\section*{Solvent exchange time before supercritical drying}

\textbf{Problem.} A trench of depth $H$, closed at the bottom, is filled with a solvent that is to be replaced by dense carbon dioxide before supercritical drying. From the time $t=0$ the mouth is held free of solvent. Find the solvent fraction left at the bottom at late times, and the time after which the solvent fraction is below a prescribed value $f_*$ throughout the trench. Evaluate this time for a model of hexane leaving a silicon nitride trench.

\subsection*{1. Premises and conventions}

The coordinate $x$ runs from the mouth, $x=0$, to the bottom, $x=H$. The solvent is species $A$ and carbon dioxide is species $B$. Their molar concentrations are $c_A$ and $c_B$, and their molar fluxes $N_A$ and $N_B$ are counted positive towards the bottom.

\begin{enumerate}
\item[P1.] The trench is rigid and has a constant cross-section. Concentrations and fluxes are uniform over each cross-section, and the fluxes are directed along $x$.
\item[P2.] Temperature and pressure are constant. The two species form a single fluid phase at every composition and do not react. Their partial molar volumes $v_A$ and $v_B$ are constant, so that $v_Ac_A+v_Bc_B=1$.
\item[P3.] Fick's law holds with a constant diffusion coefficient $D>0$ in the frame that moves with the volume-average velocity $w$:
\begin{equation}\label{eq:fick}
N_A=c_Aw-D\,\frac{\partial c_A}{\partial x},\qquad w=v_AN_A+v_BN_B .
\end{equation}
\item[P4.] The side walls and the bottom are impermeable, and they neither adsorb nor release either species.
\item[P5.] At $t=0$ the trench holds pure solvent, $c_A=c_0=1/v_A$. For $t>0$ the mouth is held at $c_A=0$.
\end{enumerate}

The solvent fraction is $\theta=c_A/c_0=v_Ac_A$, which is the volume fraction of solvent. Its value at the bottom is written $f(t)$. The target satisfies $0<f_*<1$.

\subsection*{2. The transport equation}

By P1, P2 and P4, the amount of either species in a slice of the trench changes through the fluxes across the two faces of the slice. The constant cross-sectional area cancels from this balance, leaving
\begin{equation}\label{eq:balance}
\frac{\partial c_A}{\partial t}=-\frac{\partial N_A}{\partial x},\qquad
\frac{\partial c_B}{\partial t}=-\frac{\partial N_B}{\partial x}.
\end{equation}
Multiply the first equation by $v_A$ and the second by $v_B$, and add. By P2,
\begin{equation}
\frac{\partial w}{\partial x}=-\frac{\partial}{\partial t}\left(v_Ac_A+v_Bc_B\right)=0 .
\end{equation}
Thus $w$ is the same at every depth. Both fluxes vanish at the bottom by P4, so $w=0$ throughout the trench. Equation \eqref{eq:fick} reduces to $N_A=-D\,\partial c_A/\partial x$, and \eqref{eq:balance} becomes
\begin{equation}
\frac{\partial c_A}{\partial t}=D\,\frac{\partial^2c_A}{\partial x^2}.
\end{equation}
The condition $N_A=0$ at the bottom now reads $\partial c_A/\partial x=0$ at $x=H$.

Introduce the scaled depth $\xi=x/H$ and the scaled time $\tau=Dt/H^2$. The problem takes the form
\begin{equation}\label{eq:problem}
\frac{\partial\theta}{\partial\tau}=\frac{\partial^2\theta}{\partial\xi^2},\qquad
\theta(0,\tau)=0,\qquad
\frac{\partial\theta}{\partial\xi}(1,\tau)=0,\qquad
\theta(\xi,0)=1 .
\end{equation}
The boundary conditions apply for $\tau>0$. Since the initial value jumps at the mouth, it is to be attained in the mean-square sense as $\tau\to0$.

This problem has at most one solution. The difference $u$ of two solutions obeys the same equation and boundary conditions with zero initial value, and an integration by parts gives
\begin{equation}
\frac{d}{d\tau}\int_0^1u^2\,d\xi
=2\left[u\,\frac{\partial u}{\partial\xi}\right]_0^1-2\int_0^1\left(\frac{\partial u}{\partial\xi}\right)^2d\xi\le0 ,
\end{equation}
because the bracket vanishes at both ends. The integral of $u^2$ starts at zero, cannot grow and cannot be negative. Hence $u=0$, and it suffices to construct one solution.

\subsection*{3. Separation of variables}

A product $X(\xi)\,e^{-\lambda\tau}$ satisfies the differential equation and the boundary conditions in \eqref{eq:problem} if
\begin{equation}\label{eq:sl}
X''=-\lambda X,\qquad X(0)=0,\qquad X'(1)=0 .
\end{equation}
Multiplying by $X$ and integrating by parts gives $\lambda\int_0^1X^2\,d\xi=\int_0^1(X')^2\,d\xi$. The right side is positive, since a constant $X$ with $X(0)=0$ would vanish identically. We may therefore put $\lambda=k^2$ with $k>0$. The condition at the mouth selects $X=\sin k\xi$, and the condition at the bottom requires $\cos k=0$. Thus
\begin{equation}
X_n=\sin k_n\xi,\qquad k_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots
\end{equation}
These functions are orthogonal:
\begin{equation}\label{eq:orth}
\int_0^1X_nX_m\,d\xi
=\frac12\int_0^1\left[\cos(k_n-k_m)\xi-\cos(k_n+k_m)\xi\right]d\xi
=\frac12\,\delta_{nm}.
\end{equation}
The last step holds because $k_n-k_m=(n-m)\pi$ and $k_n+k_m=(n+m+1)\pi$, and the cosine of a nonzero integer multiple of $\pi\xi$ integrates to zero over this interval.

Equation \eqref{eq:sl} is a regular Sturm--Liouville problem, so its eigenfunctions are complete among the square-integrable functions on $0\le\xi\le1$. Expand the initial value as $1=\sum_na_nX_n$, multiply by one of the eigenfunctions and use \eqref{eq:orth}:
\begin{equation}
a_n=2\int_0^1\sin k_n\xi\,d\xi=\frac{2\,(1-\cos k_n)}{k_n}=\frac{4}{(2n+1)\pi}.
\end{equation}
Each term decays as $e^{-k_n^2\tau}$. Define the decay time $t_0$ of the slowest term and a variable $q$ that falls from 1 to 0 as time advances:
\begin{equation}\label{eq:t0}
t_0=\frac{4H^2}{\pi^2D},\qquad q=e^{-t/t_0}=e^{-\pi^2\tau/4}.
\end{equation}
Then $e^{-k_n^2\tau}=q^{(2n+1)^2}$, and the solution is
\begin{equation}\label{eq:series}
\theta(\xi,\tau)=\frac4\pi\sum_{n=0}^\infty\frac{q^{(2n+1)^2}}{2n+1}\,\sin\frac{(2n+1)\pi\xi}{2}.
\end{equation}
On any range of times bounded away from zero, the factors $q^{(2n+1)^2}$ make this series and all its differentiated series converge uniformly. It may therefore be differentiated term by term, and it satisfies \eqref{eq:problem}.

At the bottom the sine equals $(-1)^n$, so
\begin{equation}\label{eq:bottom}
f=\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\,q^{(2n+1)^2}
=\frac4\pi\left(q-\frac{q^9}{3}+\frac{q^{25}}{5}-\cdots\right).
\end{equation}

\subsection*{4. The bottom decides the exchange time}

A criterion imposed at the bottom covers the whole trench if the solvent fraction is largest there and does not rise again later. We prove both statements.

Put $z=\pi\xi/2$ and differentiate \eqref{eq:series}. Jacobi's triple product identity, valid for $0<q<1$, turns the resulting sum into a product:
\begin{equation}\label{eq:gradient}
\begin{aligned}
\frac{\partial\theta}{\partial\xi}
&=2\sum_{n=0}^\infty q^{(2n+1)^2}\cos(2n+1)z\\
&=2q\cos z\prod_{m=1}^\infty\left(1-q^{8m}\right)\left(1+2q^{8m}\cos2z+q^{16m}\right).
\end{aligned}
\end{equation}
The last factor is at least $(1-q^{8m})^2$, so the convergent product is positive. Also $\cos z>0$ for $0\le\xi<1$. The solvent fraction therefore increases with depth, and
\begin{equation}\label{eq:max}
0\le\theta(\xi,\tau)\le f(t)\qquad(t>0).
\end{equation}

By \eqref{eq:problem}, $df/d\tau$ equals $\partial^2\theta/\partial\xi^2$ at $\xi=1$. Differentiate the product form in \eqref{eq:gradient} once more and set $z=\pi/2$. The term that retains $\cos z$ vanishes, the derivative of $\cos z$ with respect to $\xi$ is $-\pi/2$, and $\cos2z=-1$. Hence
\begin{equation}\label{eq:rate}
\frac{df}{d\tau}=-\pi q\prod_{m=1}^\infty\left(1-q^{8m}\right)^3<0 .
\end{equation}
As $t\to0$, Abel's limit theorem and Leibniz's series $1-\frac13+\frac15-\dots=\pi/4$ give $f\to1$ in \eqref{eq:bottom}. As $t\to\infty$, $f\to0$. There is consequently a single time $t_*$ at which $f=f_*$. By \eqref{eq:max} and \eqref{eq:rate}, the solvent fraction is below $f_*$ at every depth for all $t>t_*$.

\subsection*{5. The late-time solvent fraction}

Take the first term out of \eqref{eq:bottom} as a factor:
\begin{equation}\label{eq:S}
f=\frac4\pi\,q\,S(q),\qquad S(q)=1-\frac{q^8}{3}+\frac{q^{24}}{5}-\cdots
\end{equation}
For $0<q<1$ the terms of $S$ alternate in sign and decrease strictly to zero in magnitude. By the alternating series theorem the sum lies between any two successive partial sums, so
\begin{equation}\label{eq:Sbound}
1-\frac{q^8}{3}<S(q)<1 .
\end{equation}
Thus $S\to1$ at late times, and the solvent fraction at the bottom approaches
\begin{equation}\label{eq:late}
\boxed{\,f_{\mathrm{late}}(t)=\frac4\pi\exp\left(-\frac{\pi^2Dt}{4H^2}\right).}
\end{equation}
The inequalities \eqref{eq:Sbound} give the sign and the size of the difference:
\begin{equation}\label{eq:ferror}
0<\frac{f_{\mathrm{late}}-f}{f_{\mathrm{late}}}<\frac13\,e^{-8t/t_0}.
\end{equation}
The late-time form lies above the full solution at every $t>0$, and the bound on their relative difference decays eight times as fast as $f_{\mathrm{late}}$ itself.

The share of the original solvent still in the trench is the depth average of \eqref{eq:series}. Since $\int_0^1\sin k_n\xi\,d\xi=1/k_n$,
\begin{equation}\label{eq:mean}
\bar\theta=\frac{8}{\pi^2}\sum_{n=0}^\infty\frac{q^{(2n+1)^2}}{(2n+1)^2}.
\end{equation}
Its derivative is $d\bar\theta/d\tau=-2\sum_nq^{(2n+1)^2}$, which by \eqref{eq:gradient} equals $-\partial\theta/\partial\xi$ at $\xi=0$. The loss of solvent thus equals the outflow through the mouth, as conservation requires. The ratio of the leading terms of \eqref{eq:mean} and \eqref{eq:bottom} shows that $\bar\theta/f\to2/\pi$ at late times.

\subsection*{6. The required time}

Define the exchange time $t_{\mathrm{ex}}$ by $f_{\mathrm{late}}(t_{\mathrm{ex}})=f_*$. Equation \eqref{eq:late} gives $e^{-t_{\mathrm{ex}}/t_0}=\pi f_*/4$. Taking the logarithm and inserting $t_0$ from \eqref{eq:t0},
\begin{equation}\label{eq:tex}
\boxed{\,t_{\mathrm{ex}}=\frac{4H^2}{\pi^2D}\,\ln\frac{4}{\pi f_*}.}
\end{equation}
By \eqref{eq:ferror}, $f(t_{\mathrm{ex}})<f_*$, so $t_{\mathrm{ex}}>t_*$. Under P1--P5 the time \eqref{eq:tex} is therefore sufficient for every target $0<f_*<1$.

To find by how much it exceeds the least sufficient time $t_*$, put $q_*=e^{-t_*/t_0}$. Equation \eqref{eq:S} at that time reads $q_*S(q_*)=\pi f_*/4$, and the right side is $e^{-t_{\mathrm{ex}}/t_0}$. Taking logarithms,
\begin{equation}\label{eq:gap}
t_{\mathrm{ex}}-t_*=-t_0\ln S(q_*).
\end{equation}
By \eqref{eq:Sbound}, $S>2/3$ for every $0<q<1$, whence $q_*<3\pi f_*/8$. A second use of \eqref{eq:Sbound} then gives
\begin{equation}\label{eq:eps}
S(q_*)>1-\varepsilon,\qquad \varepsilon=\frac13\left(\frac{3\pi f_*}{8}\right)^8 .
\end{equation}
Now let $f_*\le1/2$, so that $\varepsilon<1$. Insert \eqref{eq:eps} in \eqref{eq:gap}, use $-\ln(1-\varepsilon)\le\varepsilon/(1-\varepsilon)$, and divide by \eqref{eq:tex}:
\begin{equation}\label{eq:terror}
0<\frac{t_{\mathrm{ex}}-t_*}{t_{\mathrm{ex}}}<\frac{\varepsilon}{(1-\varepsilon)\,\ln\left[4/(\pi f_*)\right]}.
\end{equation}
The right side increases with $f_*$, because $\varepsilon$ increases and the logarithm decreases. At $f_*=1/2$ it equals $0.52$ percent, which therefore bounds the relative excess for all smaller targets as well.

Three consequences follow from \eqref{eq:tex}. The time scales as $H^2/D$, so doubling the depth multiplies it by four. The width of the trench does not enter, since the cross-sectional area cancelled in \eqref{eq:balance}. Finally, each tenfold reduction of the target adds the same interval,
\begin{equation}\label{eq:decade}
\Delta t=t_{\mathrm{ex}}(f_*/10)-t_{\mathrm{ex}}(f_*)=t_0\ln10 .
\end{equation}

\subsection*{7. Numerical illustration: hexane in a silicon nitride trench}

Take a trench of depth $H=2000$ nm with silicon nitride walls, initially full of hexane, and the target $f_*=0.001$. Premises P1--P5 are assumed to hold, with an assumed diffusion coefficient $D=10^{-8}\ \mathrm{m^2\,s^{-1}}$ for the mixture of hexane and carbon dioxide. The results belong to this model and are not measured properties of these materials.

The decay time \eqref{eq:t0} and the logarithmic factor are
\begin{equation}
t_0=\frac{4H^2}{\pi^2D}=0.162\ \mathrm{ms},\qquad
\ln\frac{4}{\pi f_*}=7.15.
\end{equation}
Their product is the exchange time \eqref{eq:tex}:
\begin{equation}
t_{\mathrm{ex}}=1.16\ \mathrm{ms}.
\end{equation}
The bound \eqref{eq:terror} on its relative excess over $t_*$ is $1.7 \times 10^{-25}$. At this time the share of the original hexane left in the trench is $\bar\theta=6.37 \times 10^{-4}$ by \eqref{eq:mean}. By \eqref{eq:decade}, each further tenfold reduction costs $0.373$ ms. In the model, the hexane volume fraction is thus below $0.001$ at every depth once the mouth has been held solvent-free for $1.16$ ms.

After a short delay, the hexane fraction $f$ at the bottom joins the late-time form $f_{\mathrm{late}}$ from below and falls along a straight line on the logarithmic scale, crossing the target at $t_{\mathrm{ex}}$ to within the width of the line. The figure shows both against time for $H=2000$ nm and $D=10^{-8}\ \mathrm{m^2\,s^{-1}}$, together with the depth average $\bar\theta$. The average drops from the start and then runs parallel to $f$, with $\bar\theta/f\to2/\pi$.

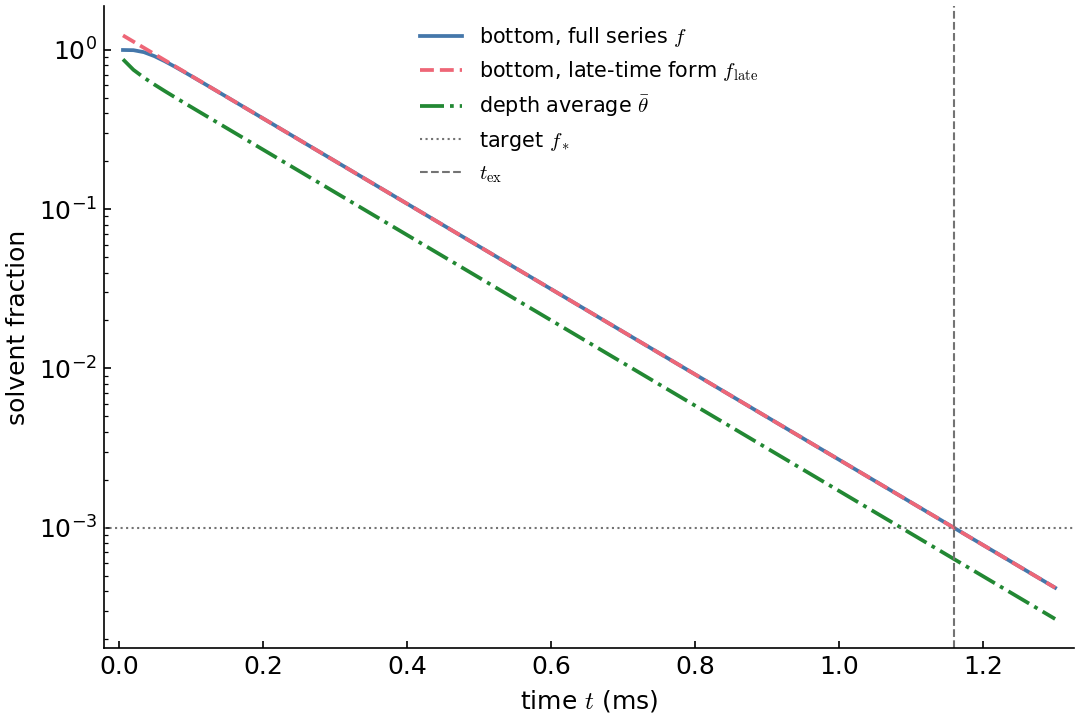

